# Hertz–Millis exponents from Landau damping

## Problem 1. The damping term

**Lecturer:** A metal in $d=2$ or $3$ dimensions is close to magnetic order at a wave vector $\mathbf Q$, with $Q=0$ for a ferromagnet and $Q\neq0$ for an antiferromagnet. Set $\hbar=k_B=1$ and take the random-phase form $\chi^{-1}=\Pi^{-1}-U$, where $U$ is a local repulsion and $\Pi$ is the susceptibility per spin of non-interacting band electrons. Find $\chi$ at low frequency near $\mathbf Q$.

### Solution

**Lecturer:** Measure the band energies $\epsilon_{\mathbf k}$ from the Fermi level and let $f$ be the Fermi function. At wave vector $\mathbf P$,

$$\mathrm{Im}\,\Pi=\pi\int\frac{d^dk}{(2\pi)^d}\,[f(\epsilon_{\mathbf k})-f(\epsilon_{\mathbf k}+\omega)]\,\delta(\epsilon_{\mathbf k+\mathbf P}-\epsilon_{\mathbf k}-\omega).$$

At zero temperature and small $\omega$ the bracket becomes $\omega\,\delta(\epsilon_{\mathbf k})$. Using the two energies as integration variables gives the Landau damping

$$\mathrm{Im}\,\Pi=\omega W,\qquad W=\frac{\pi}{(2\pi)^d}\int\frac{d\ell}{|\mathbf v_{\mathbf k}\times\mathbf v_{\mathbf k+\mathbf P}|},$$

with $\mathbf v_{\mathbf k}=\nabla\epsilon_{\mathbf k}$. The integral runs along the line where the Fermi surface meets its shifted copy, and in $d=2$ it is a sum over crossing points.

**Student:** That is linear in $\omega$ for either magnet. Where can a difference between them come from?

**Lecturer:** It comes from the denominator. For the ferromagnet take a parabolic band of mass $m$ and Fermi wave number $k_F$. The intersection lies at a distance $k_\perp=(k_F^2-P^2/4)^{1/2}$ from the axis along $\mathbf P$, and the cross product has magnitude $k_\perp P/m^2$. Hence $W=m^2/(4\pi P)$ in $d=3$ and $W=m^2/(2\pi k_\perp P)$ in $d=2$, both proportional to $1/P$ as $P\to0$. For the antiferromagnet assume that $\mathbf Q$ connects Fermi-surface points with non-parallel velocities, so that $W$ is finite and nonzero at $\mathbf Q$.

Put $\mathbf q=\mathbf P-\mathbf Q$. The damping adds $-i\omega W/\Pi_0^2$ to $\chi^{-1}$, where $\Pi_0$ is the static value of $\Pi$. The parabolic band serves only to evaluate the damping. The static part of $\chi^{-1}$ is a separate premise of the model: we assume that it is analytic and isotropic in $\mathbf q$, with its minimum at $q=0$ and a positive coefficient of $q^2$. Measure wave numbers in units of a cutoff $\Lambda$, normalise $\chi$ so that $q^2$ has coefficient one, and choose the energy unit $T_0$ so that the damping has coefficient one. At the Matsubara frequencies $\omega_n=2\pi nT$, where $-i\omega$ becomes $|\omega_n|$,

$$\chi^{-1}=r_0+q^2+\frac{|\omega_n|}{q^{z-2}},\tag{1}$$

with $z=3$ for the ferromagnet and $z=2$ for the antiferromagnet. The constant $r_0$ tunes the transition.

**Student:** For the ferromagnet your expansion needs $\omega\ll v_Fq$, with $v_F=k_F/m$. Doesn't that fail as $q\to0$?

**Lecturer:** At $r_0=0$ the terms of (1) balance at $\omega\sim q^z$, which makes $z$ the dynamic exponent. For $z=3$ the ratio $\omega/(v_Fq)$ then vanishes as $q^2$, so the slow modes satisfy the condition.

## Problem 2. Power counting

**Lecturer:** Let the order parameter $\boldsymbol\phi$ have $N$ real components. We assume that its interaction is local, with a constant $u>0$, so that the action is

$$\mathcal A=\frac T2\sum_n\int\frac{d^dq}{(2\pi)^d}\,\chi^{-1}|\boldsymbol\phi(\mathbf q,\omega_n)|^2+u\int_0^{1/T}d\tau\int d^dx\,(\boldsymbol\phi^2)^2.$$

Find how $r_0$, $T$ and $u$ change under a rescaling that preserves the last two terms of (1).

### Solution

**Lecturer:** Put $x=bx'$ and $\tau=b^z\tau'$ with $b>1$. The space-time volume supplies $b^{d+z}$ and either of the two terms supplies $b^{-2}$, so we need $\boldsymbol\phi=b^{(2-d-z)/2}\boldsymbol\phi'$. Then

$$r_0'=b^2r_0,\qquad T'=b^zT,\qquad u'=b^{4-d-z}u.\tag{2}$$

For $d+z>4$ the quartic coupling shrinks, which is the meaning of *irrelevant*. A free-energy density scales as $b^{-(d+z)}$. For $d\neq z$, choosing $b=T^{-1/z}$ at the critical point makes its singular part proportional to $T^{1+d/z}$, corresponding to a term $T^{(d-z)/z}$ in the ratio $C/T$ of specific heat to temperature. For $d=z$ that term is a logarithm, as Problem 3 derives.

**Student:** If $u$ flows to zero, why not delete it?

**Lecturer:** With $u=0$ the static inverse susceptibility at $q=0$ equals $r_0$ at every temperature. The correlation length at $r_0=0$ is then infinite for all $T$, and for $r_0<0$ the functional integral diverges. An irrelevant coupling is called *dangerously irrelevant* when an observable is singular as that coupling goes to zero, so we must keep $u$ in the correlation length and the ordering temperature.

## Problem 3. The Gaussian specific heat

**Lecturer:** Drop the quartic term and replace $r_0$ by $\Delta\ge0$, so that the correlation length is $\xi=\Delta^{-1/2}$. From the entropy density $S_G$ find $\gamma_G=(\partial S_G/\partial T)_\Delta$, which is $C/T$ at fixed $\Delta$. Evaluate it at $\Delta=0$ for $T\ll1$.

### Solution

**Lecturer:** Write $\int_q=K_d\int_0^1q^{d-1}dq$, with $K_2=1/(2\pi)$ and $K_3=1/(2\pi^2)$. A mode relaxes at the rate $\lambda_q=q^{z-2}(\Delta+q^2)$. The Gaussian free-energy density is $F_G=\frac N2T\sum_n\int_q\ln\chi^{-1}$, and deforming the sum onto the real frequency axis gives

$$F_G=-\frac{N}{2\pi}\int_q\int_0^\infty d\omega\,[1+2n_B(\omega)]\arctan\frac{\omega}{\lambda_q},\tag{3}$$

with $n_B=1/(e^{\omega/T}-1)$. As part of the model, the zero-point term, the $1$ in the bracket, is cut off at $\omega=1$.

Differentiate once with respect to $T$, substitute $\omega=xT$, and define $w(x)=x^2/[4\sinh^2(x/2)]$. This gives $S_G=\frac N\pi\int_q\int_0^\infty dx\,\frac{w}{x}\arctan(xT/\lambda_q)$, and a second derivative gives

$$\gamma_G=\frac N\pi\int_q\int_0^\infty dx\,w(x)\,\frac{\lambda_q}{\lambda_q^2+x^2T^2}.\tag{4}$$

The series $w=x^2\sum_{k\ge1}ke^{-kx}$ yields the moments $\int_0^\infty x^pw\,dx=\Gamma(p+3)\zeta(p+2)$ for $p>-1$. In particular $\int_0^\infty w\,dx=\pi^2/3$.

**Student:** Then each mode contributes the positive constant $\pi/(3\lambda_q)$ as $T\to0$. How can the total behave as $T^{(d-z)/z}$, which vanishes for $d>z$?

**Lecturer:** That power is the singular part, and it comes with a constant. At $\Delta=0$ use $\lambda=q^z$ as the variable and put $p=(d-z)/z$ and $\eta=xT$. The momentum integral becomes $K_dJ/z$, where $J=\int_0^1\lambda^{p+1}d\lambda/(\lambda^2+\eta^2)$. We need the beta-function integral

$$\int_0^\infty\frac{\lambda^{\sigma-1}d\lambda}{\lambda^2+\eta^2}=\frac{\pi\eta^{\sigma-2}}{2\sin(\pi\sigma/2)},\qquad0<\sigma<2.\tag{5}$$

For $p<0$, extend $J$ to infinity, use $\sigma=p+2$ and subtract the tail. For $p>0$, split the integrand into $\lambda^{p-1}-\eta^2\lambda^{p-1}/(\lambda^2+\eta^2)$ and use $\sigma=p$. Both routes give $J=1/p-\pi\eta^p/[2\sin(\pi p/2)]+O(\eta^2)$, so

$$\gamma_G=\frac{NK_d}{z}\left[\frac{\pi}{3p}-\frac{\Gamma(p+3)\zeta(p+2)}{2\sin(\pi p/2)}\,T^p\right]+O(T^2).\tag{6}$$

For $d=2$, $z=3$ this diverges as $T^{-1/3}$. For $d=3$, $z=2$ it is your constant minus a term proportional to $T^{1/2}$.

**Student:** At $d=z$ both terms in your bracket are infinite.

**Lecturer:** There we integrate directly: $J=\frac12\ln(1+\eta^{-2})=-\ln\eta+O(\eta^2)$. Therefore

$$\gamma_G=\frac{\pi NK_d}{3z}\left(\ln\frac1T-c\right)+O(T^2),\qquad d=z,\tag{7}$$

where $c=(3/\pi^2)\int_0^\infty w\ln x\,dx$ has the value 0.353.

## Problem 4. The correlation length

**Lecturer:** Restore $u$ in the self-consistent Hartree approximation, which is a premise of everything that follows. Find $\xi(T)$ above the quantum critical point for $d=3$, keeping $d$ general to show where each condition enters.

### Solution

**Lecturer:** Let $I=\langle\phi_a^2\rangle$ be the fluctuation of one component. Contracting two of the four fields replaces $(\boldsymbol\phi^2)^2$ by $2(N+2)I\boldsymbol\phi^2$ plus a constant. Hence $\Delta=r_0+gI$, with $g=4(N+2)u$. The quantum critical point has $\Delta=0$ at $T=0$, so the distance from it is $r=r_0+gI(0,0)$, and

$$\Delta=r+g\,[I(\Delta,T)-I(0,0)].\tag{8}$$

Since $\partial F_G/\partial\Delta=NI/2$, equation (3) splits $I$ into a zero-point part and a thermal part:

$$I_0=\frac1{2\pi}\int_qq^{z-2}\ln(1+\lambda_q^{-2}),\qquad I_T=\frac2\pi\int_qq^{z-2}\int_0^\infty\frac{\omega\,n_B\,d\omega}{\lambda_q^2+\omega^2}.\tag{9}$$

To first order $I_0(\Delta)-I_0(0)=-B\Delta$, with

$$B=\frac{K_d}{\pi}\int_0^1\frac{q^{d+z-5}\,dq}{1+q^{2z}},$$

which is finite for $d+z>4$.

In $I_T$ put $\Delta=0$ and define $s=(d+z-2)/z$. For $s<2$, extending the momentum integral to infinity changes $I_T$ by $O(T^2)$. Equation (5) with $\sigma=s$ then leaves $\int_0^\infty\omega^{s-1}n_B\,d\omega=\Gamma(s)\zeta(s)T^s$, which converges for $s>1$, that is, for $d>2$. Thus

$$I_T(0,T)\simeq AT^s,\qquad A=\frac{K_d\,\Gamma(s)\zeta(s)}{z\sin(\pi s/2)}.\tag{10}$$

In $d=3$ the coefficient $A$ is 0.0829 for $z=2$ and 0.0627 for $z=3$. At $r=0$ and low temperature, equation (8) gives

$$\xi^{-2}=\Delta\simeq\frac{gA}{1+gB}\,T^{(d+z-2)/z}.\tag{11}$$

The power is $T^{3/2}$ for the antiferromagnet and $T^{4/3}$ for the ferromagnet.

**Student:** You set $\Delta=0$ inside $I_T$ and then obtained $\Delta>0$. Why is that consistent?

**Lecturer:** Rescaling $q$ by $T^{1/z}$ shows that $I_T/T^s$ depends on $\Delta$ through $\Delta/T^{2/z}$, and for $d>2$ it is continuous at zero argument. By (11) that argument is proportional to $T^{(d+z-4)/z}$, which vanishes as $T\to0$. This is the factor by which $u$ shrinks in (2) at $b=T^{-1/z}$.

## Problem 5. The ordering temperature and the full specific heat

**Lecturer:** In $d=3$, find the temperature $T_c$ at which $\xi$ diverges for small negative $r$. Then determine whether the thermal $\Delta$ changes (6) and (7) at $r=0$.

### Solution

**Lecturer:** Setting $\Delta=0$ in (8) gives $r+gAT_c^s=0$. With $s=(z+1)/z$,

$$T_c\simeq\left(\frac{|r|}{gA}\right)^{z/(z+1)}.\tag{12}$$

The exponent is $2/3$ for the antiferromagnet and $3/4$ for the ferromagnet.

**Student:** But (2) says that $T$ scales like $|r|^{z/2}$, which gives exponents $1$ and $3/2$. Doesn't (12) violate scaling?

**Lecturer:** With the coupling kept, (2) requires $T_c=|r|^{z/2}\,\Phi(g|r|^{(d+z-4)/2})$ for some function $\Phi$. Your exponents would follow if $\Phi(0)$ were finite and nonzero. Equation (12) has this form with $\Phi(X)\propto X^{-1/s}$, because $z/2-(d+z-4)/(2s)=1/s$. The divergence of $\Phi$ at zero argument makes the quartic term dangerously irrelevant.

**Student:** Then it might be dangerous for the specific heat too, since Problem 3 held $\Delta$ at zero.

**Lecturer:** The Hartree free energy is $F=F_G-N(\Delta-r_0)^2/(4g)$, and its stationarity in $\Delta$ is the condition $\Delta=r_0+gI$. The entropy is therefore $S_G$ evaluated at $\Delta(T)$. Equality of the mixed derivatives of $F_G$ gives $\partial S_G/\partial\Delta=-\frac N2\,\partial I/\partial T$, so

$$\gamma\equiv\frac CT=\gamma_G(\Delta,T)-\frac N2\left(\frac{\partial I}{\partial T}\right)_\Delta\frac{d\Delta}{dT}.\tag{13}$$

In $d=3$ the last term is proportional to $T^{2s-2}=T^p\,T^{(d+z-4)/z}$. The difference $\gamma_G(\Delta,T)-\gamma_G(0,T)$ has a momentum integral that converges at large $q$, so at leading order it is $T^p$ times a function of $\Delta/T^{2/z}$ that vanishes with its argument. Both corrections vanish relative to $T^p$, and the singular terms of (6) and (7) survive.

## Problem 6. The marginal case

**Lecturer:** Find $\xi$ and $\gamma$ at $r=0$ for $d=z=2$, and decide whether there is a $T_c$ for $r<0$.

### Solution

**Student:** Why not insert $d=z=2$ into (11) and read off $\xi^{-2}\propto T$?

**Lecturer:** Both conditions behind (11) fail. With $d+z=4$ the coupling is marginal and $B$ diverges, and with $s=1$ the factor $\zeta(s)$ in $A$ diverges. We must keep $\Delta$ inside both integrals (9).

Now $\lambda=\Delta+q^2$ and $\int_q=\frac1{4\pi}\int_\Delta^{1+\Delta}d\lambda$. In $I_0$, raising the upper limit adds $\Delta\ln2$ to the integral of $\ln(1+\lambda^{-2})$, and raising the lower limit removes $2\Delta(1-\ln\Delta)$. Therefore

$$I_0(\Delta)-I_0(0)=-\frac{\Delta}{4\pi^2}\ln\frac{e}{\sqrt2\,\Delta}+O(\Delta^2).\tag{14}$$

In $I_T$, extending the $\lambda$ integral to infinity costs $O(T^2)$ and gives

$$I_T\simeq\frac1{2\pi^2}\int_0^\infty n_B\arctan\frac\omega\Delta\,d\omega=\frac{T}{2\pi}\,\mu(y),\qquad y=\frac{\Delta}{2\pi T}.\tag{15}$$

The last step is Binet's second formula, with

$$\mu(y)=\ln\Gamma(y)-\left(y-\tfrac12\right)\ln y+y-\tfrac12\ln2\pi.$$

For small $y$, $\mu\simeq-\frac12\ln(2\pi y)$, so $I_T\simeq(T/4\pi)\ln(T/\Delta)$. This diverges as $\Delta\to0$ at any $T>0$. Equation (8) then has no solution with $\Delta=0$, so the Hartree theory has no nonzero $T_c$ here.

At $r=0$, dropping the $O(\Delta^2)$ and $O(T^2)$ terms, equation (8) becomes

$$y\,(L-\ln y)=\mu(y),\qquad L=\frac{4\pi^2}{g}+\ln\frac{e}{2\sqrt2\,\pi T}.\tag{16}$$

We take the root with $\Delta\ll1$. As $T\to0$, $L$ grows and $y$ shrinks, so (16) reduces to $2Ly=-\ln(2\pi y)$. With $h=2Ly$ this reads $he^h=L/\pi$, whence $h\simeq\ln L$ at leading order and

$$\xi^{-2}\simeq\pi T\,\frac{\ln L}{L},\qquad L\simeq\ln\frac1T.\tag{17}$$

**Student:** Now $\Delta/T$ vanishes logarithmically, so the power counting of Problem 5 no longer protects (7). Does the logarithm in $C/T$ survive?

**Lecturer:** Equation (13) decides that. Differentiating (16), with $dL/dT=-1/T$, gives

$$\frac{d\ln\Delta}{d\ln T}=1+\frac1D,\qquad D=L-1-\ln y-\mu'(y).\tag{18}$$

Thus $d\Delta/dT=2\pi y(D+1)/D$. From (15) and (16), $\partial I/\partial T=(\mu-y\mu')/(2\pi)=y(D+1)/(2\pi)$. Doing the $\lambda$ integral in (4) and inserting these derivatives into (13) yields

$$\gamma=\frac{N}{8\pi^2}\int_0^\infty dx\,w\,\ln\frac{(1+\Delta)^2+x^2T^2}{\Delta^2+x^2T^2}-\frac{Ny^2(D+1)^2}{2D}.\tag{19}$$

As $T\to0$ we have $D\simeq L$, so the subtracted term behaves as $N(\ln L)^2/(8L)$ and vanishes. Because $\Delta/T\to0$, the first term approaches $\frac N{12}[\ln(1/T)-c]$, which is (7). The logarithm survives, with a coefficient independent of $g$.

## Problem 7. A planar model of CeCu₅.₉Au₀.₁

**Lecturer:** Model CeCu₅.₉Au₀.₁ as independent planes of antiferromagnetic fluctuations at their quantum critical point, so that $d=z=2$ and $r=0$ are premises. Assume a square lattice of spacing $a$ = 0.5 nm with one Ce atom per cell, and one mode per cell and component. Assume also $N$ = 3, $T_0$ = 50 K and $g$ = 10. Find $\xi$ and the fluctuation heat capacity $C_m$ per mole of Ce at the temperatures $\Theta$ = 0.02, 0.1 and 0.5 K.

### Solution

**Lecturer:** The mode count fixes the cutoff through $\pi\Lambda^2=(2\pi/a)^2$, so a cell has area $4\pi$ in units of $\Lambda^{-2}$. With $T=\Theta/T_0$ and the gas constant $R$, the quantities in physical units are

$$\xi=\frac{a}{2\sqrt{\pi\Delta}},\qquad\frac{C_m}{\Theta}=\frac{4\pi R}{T_0}\,\gamma.$$

The low-temperature limit (7) becomes

$$\frac{C_m}{\Theta}\simeq\frac{\pi NR}{3T_0}\left(\ln\frac{T_0}{\Theta}-c\right),\tag{20}$$

with a prefactor of 0.522 J/(mol K²). Solving (16) for $y$ and inserting the root into (18) and (19) gives the following values, with $C_m/\Theta$ in J/(mol K²).

| $\Theta$ (K) | $L$ | $\Delta/T$ | $\xi$ (nm) | $1+1/D$ | $C_m/\Theta$ from (19) | $C_m/\Theta$ from (20) |
|---|---|---|---|---|---|---|
| 0.02 | 10.6 | 0.337 | 12.1 | 1.052 | 3.63 | 3.90 |
| 0.1 | 8.98 | 0.369 | 5.20 | 1.059 | 2.77 | 3.06 |
| 0.5 | 7.37 | 0.408 | 2.21 | 1.069 | 1.91 | 2.22 |

**Student:** The last two columns disagree even at the lowest temperature. In what sense is (20) the answer?

**Lecturer:** It is the limit that (19) approaches as the logarithmic corrections of Problem 6 die away. The self-consistent value lies below it by 0.313 J/(mol K²) at the highest temperature and by 0.274 J/(mol K²) at the lowest. Most of this offset cancels in the slope against $\ln(1/\Theta)$. Between the outer rows that slope is 0.535 J/(mol K²), which exceeds the prefactor of (20) by 2.4 percent.

Solving (16) at each temperature and inserting the root into (19) extends the table to a curve of $C_m/\Theta$, plotted with the limit (20) for $N$ = 3, $T_0$ = 50 K and $g$ = 10. On the logarithmic temperature axis (20) is a straight line. The self-consistent curve runs below it and almost parallel to it, and the gap closes only slowly on cooling.

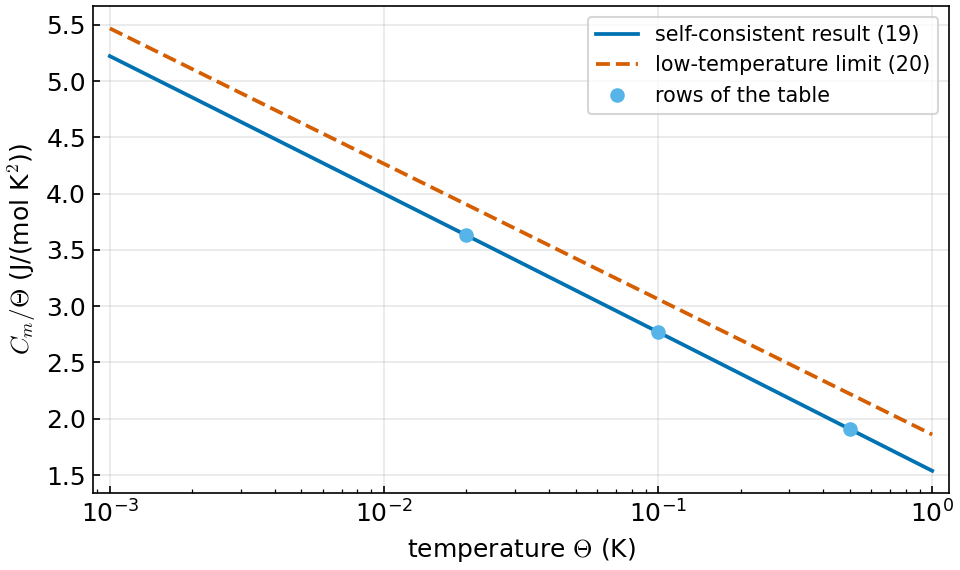

**Student:** And the exponent of $\xi^{-2}$ stays above one in all three rows, so the law is not linear either.

**Lecturer:** It falls toward one on cooling, as (18) requires when $D$ grows. These numbers rest on the assumed parameters and belong to the model, not to the compound. At $d=z=2$ the model has $C_m/\Theta\propto\ln(T_0/\Theta)$ at leading order, an inverse squared correlation length proportional to $\Theta\,\ln L/L$, and no ordering at nonzero temperature.